# Small patches in a silicide contact

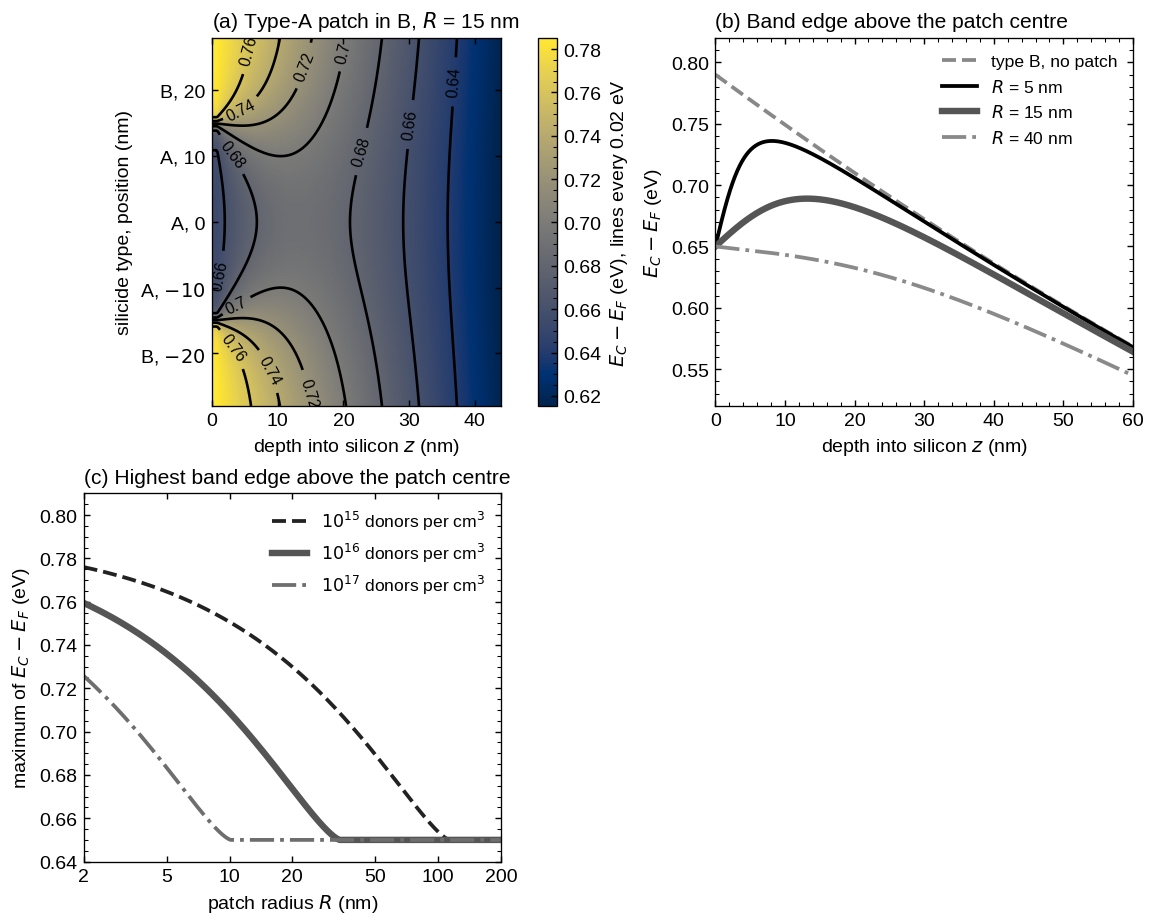

NiSi₂ grows on silicon in two orientations, A and B, with measured electron barriers of 0.65 and 0.79 eV. The maps and curves come from an electrostatic depletion model at 300 K, for a round A patch surrounded by B.

**1. In (a), what kind of point lies on the patch axis between the two 0.68 eV lines?**

A saddle. The conduction-band edge $E_C$ falls towards either line but rises towards the B regions above and below. Electrons leaving the patch cross an energy pass inside the silicon.

**2. How much does this pass reduce the thermionic current density at the centre of the 15 nm patch, compared with a very wide A patch?**

In (b), take the height of the thick curve's hump above its starting point, $\Delta E$. With $kT = 0.026$ eV, the factor $e^{-\Delta E/kT}$ is about one fifth.

**3. What is the electric field at a pure B interface with $10^{17}$ donors per cm³?**

Just above the patch centre, the surroundings raise the band edge by $0.14\ \text{eV}/R$ per unit depth, while the field $F$ lowers it by $eF$. The hump vanishes when these nearly balance, which is where the curve in (c) becomes flat. Read $R$ there:

$$F \approx \frac{0.14\ \text{V}}{R} \approx 0.014\ \text{V/nm}.$$